\subsection*{Vibration sidebands of an acceleration-sensitive reference}

The statement under comment: a reference of frequency $f_0$ with fractional acceleration sensitivity $\Gamma$ per $g$, shaken sinusoidally at frequency $f_v$ with peak acceleration $a$, carries two small sidebands at $f_0\pm f_v$, each at the level
\begin{equation}
L = 20\log_{10}\frac{\Gamma a f_0}{2 f_v}\ \text{dBc}.
\label{eq:L}
\end{equation}
Here $a$ is a pure number, the peak acceleration in units of standard gravity $g$. $\Gamma>0$ is the sensitivity along the axis of vibration. The unit dBc means ten times the decimal logarithm of the power in one line divided by the power in the carrier line.

\paragraph{Comment 1. The smallest model: one mode, two quadratures.}
Let the mode have quadratures $X$ and $Y$ that rotate into each other at a frequency which follows the acceleration without delay:
\begin{equation}
\dot X=-2\pi f(t)\,Y,\qquad \dot Y=2\pi f(t)\,X,\qquad
f(t)=f_0\left[1+\Gamma a\cos(2\pi f_v t)\right].
\label{eq:model}
\end{equation}
Then $X^2+Y^2$ is constant, so vibration changes the phase and leaves the amplitude alone. With $Z=X+iY$ the two equations become $\dot Z=2\pi i f(t)Z$. All line powers below are those of $Z$.

\paragraph{Comment 2. Where the factor $1/f_v$ comes from.}
The peak frequency deviation is $\Gamma a f_0$, and it does not contain $f_v$. The spectrum depends on the phase, which is the time integral of the frequency:
\begin{equation}
2\pi\int_0^t f(t')\,dt' = 2\pi f_0t+\beta\sin(2\pi f_v t),\qquad
\beta=\frac{\Gamma a f_0}{f_v}.
\label{eq:beta}
\end{equation}
A slow vibration has more time to accumulate phase before the deviation reverses. The peak phase excursion $\beta$, in radians, is the modulation index.

\paragraph{Comment 3. The closed solution.}
For $Z(0)=1$ the solution is $Z=e^{2\pi i f_0t}e^{i\beta\sin\theta}$ with $\theta=2\pi f_vt$. The Jacobi--Anger expansion resolves it into lines:
\begin{equation}
Z=\sum_{n=-\infty}^{\infty}J_n(\beta)\,e^{2\pi i(f_0+nf_v)t}.
\label{eq:lines}
\end{equation}
Since $J_{-1}=-J_1$, the two first sidebands have equal power. For $\beta$ below the first zero of $J_0$, the level of each is
\begin{equation}
L_{\rm exact}=20\log_{10} r(\beta),\qquad r(\beta)=\frac{J_1(\beta)}{J_0(\beta)}.
\label{eq:exact}
\end{equation}
As $\beta\to0$, $J_1\to\beta/2$ and $J_0\to1$, which turns (\ref{eq:exact}) into (\ref{eq:L}).

\paragraph{Comment 4. Where the factor $1/2$ comes from, and what the signs do.}
To first order,
\begin{equation}
e^{i\beta\sin\theta}\simeq 1+i\beta\sin\theta
=1+\frac{\beta}{2}e^{i\theta}-\frac{\beta}{2}e^{-i\theta}.
\end{equation}
One real sine is shared by two lines, and each receives half of $\beta$. Their opposite signs make the sum perpendicular to the carrier in the complex plane. These three terms alone would give $|Z|^2=1+\beta^2\sin^2\theta$. The next term of the exponential, $-\tfrac12\beta^2\sin^2\theta$, removes this excess at order $\beta^2$; it lowers the carrier and creates the lines at $f_0\pm2f_v$.

\paragraph{Comment 5. Numbers for a reference beside a fan.}
Take a model silicon reference at 100 MHz. A cooling fan shakes it at 50 Hz with a peak acceleration of 0.2 $g$. The sensitivity is assumed to be 2.0 parts per billion per $g$. The peak deviation is 40.0 mHz and the index is 0.800 mrad. Equation (\ref{eq:L}) gives −68.0 dBc for each sideband. The closed result (\ref{eq:exact}) lies higher by 0.69 millionths of a decibel.

\paragraph{Comment 6. On which side the small-index formula errs.}
The relations $J_0'=-J_1$ and $J_1'=J_0-J_1/\beta$ give $r'=1-r/\beta+r^2$, hence $(\beta r)'=\beta(1+r^2)$. Integration from zero yields
\begin{equation}
r(\beta)=\frac{\beta}{2}+\frac1\beta\int_0^\beta s\,r(s)^2\,ds .
\label{eq:riccati}
\end{equation}
The integral is positive, so (\ref{eq:L}) lies below the exact level for every $\beta$ between zero and the first zero of $J_0$. Inserting $r(s)\simeq s/2$ under the integral gives the leading correction:
\begin{equation}
r=\frac{\beta}{2}\left(1+\frac{\beta^2}{8}+\dots\right),\qquad
L_{\rm exact}-L\simeq\frac{20}{\ln 10}\,\frac{\beta^2}{8}\ \text{dB}.
\end{equation}
Larger indexes in the same model compare as follows.

\begin{center}
\begin{tabular}{cccc}
$\beta$ (rad) & $L$ (dBc) & $L_{\rm exact}$ (dBc) & difference (dB)\\ \hline
0.1 & -26.021 & -26.010 & 0.011\\
0.5 & -12.041 & -11.762 & 0.279\\
1 & -6.021 & -4.805 & 1.215\\
1.5 & -2.499 & 0.749 & 3.248
\end{tabular}
\end{center}

At $\beta=$ 2.405 the carrier line vanishes and the exact level diverges, while (\ref{eq:L}) gives 1.60 dBc.

\paragraph{Comment 7. Carrier power or total power.}
The total power is $\sum_nJ_n^2=1$, because $|Z|=1$. Referred to this total, a sideband has the amplitude ratio $J_1=\tfrac{\beta}{2}(1-\beta^2/8+\dots)$. The leading correction then has the same size as in Comment 6 and the opposite sign. The two references share the limit (\ref{eq:L}) and part at relative order $\beta^2$.

The plot below shows the level of one first sideband against $\beta$, referred to the carrier and to the total power, together with the small-index formula (\ref{eq:L}). The three curves merge at small $\beta$, and (\ref{eq:L}) runs between the two exact levels. Towards the first zero of $J_0$ the level relative to the carrier climbs steeply, while the level relative to the total power flattens.

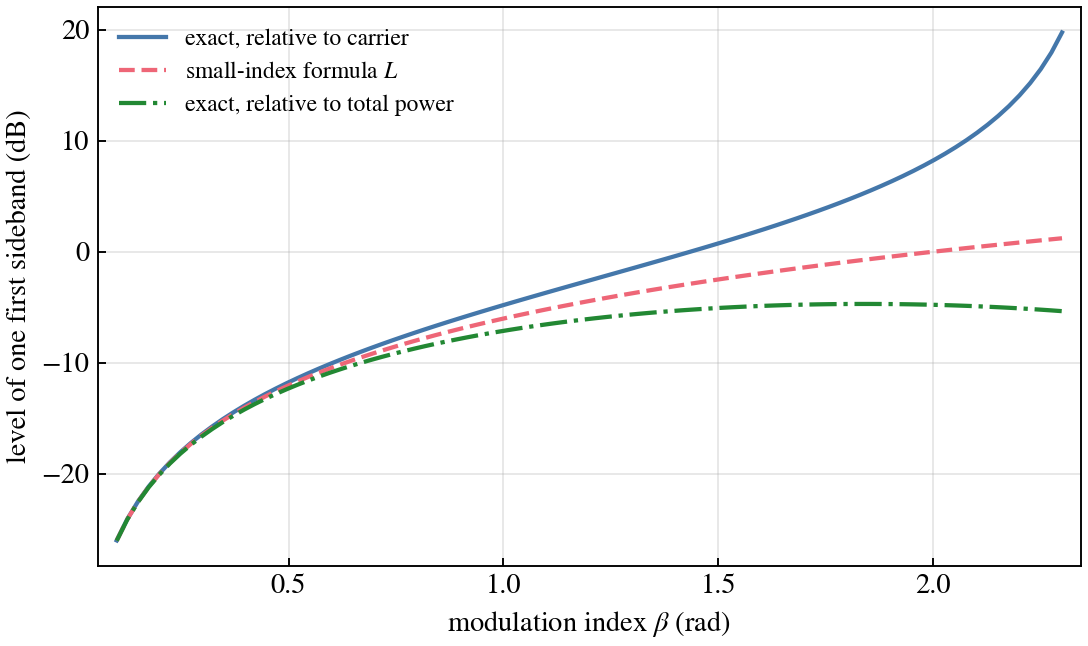

\paragraph{Comment 8. Peak or rms, one sideband or two.}
In (\ref{eq:L}), $a$ is a peak value. Inserting the rms value $a/\sqrt2$ instead lowers the result by 3.01 dB. Adding the powers of both sidebands raises it by the same amount. A calculation that makes both changes therefore returns the number in (\ref{eq:L}), although it answers a different question.

\paragraph{Comment 9. What is held fixed when the fan speed changes.}
At fixed $a$, doubling $f_v$ lowers $L$ by 6.02 dB. Suppose instead that the reference is moved with a fixed peak displacement $\xi$. Then $a=(2\pi f_v)^2\xi/g$, and
\begin{equation}
\beta=\frac{4\pi^2\,\Gamma f_0 f_v\,\xi}{g}.
\end{equation}
Doubling $f_v$ now raises $L$ by the same number of decibels. The slope of the sideband level against fan speed thus depends on how the acceleration itself varies with speed.

\paragraph{Comment 10. After frequency multiplication.}
An ideal multiplier by $N$ multiplies the whole phase in (\ref{eq:beta}) by $N$. The carrier moves to $Nf_0$, the sidebands stay at the offset $f_v$, and the index becomes $N\beta$. In the small-index formula each sideband rises by $20\log_{10}N$ dB. For $N=$ 24 the model reference of Comment 5 goes from −68.0 dBc to −40.4 dBc. The same value follows from (\ref{eq:L}) with $Nf_0$ in place of $f_0$, since the multiplier leaves the fractional sensitivity $\Gamma$ unchanged.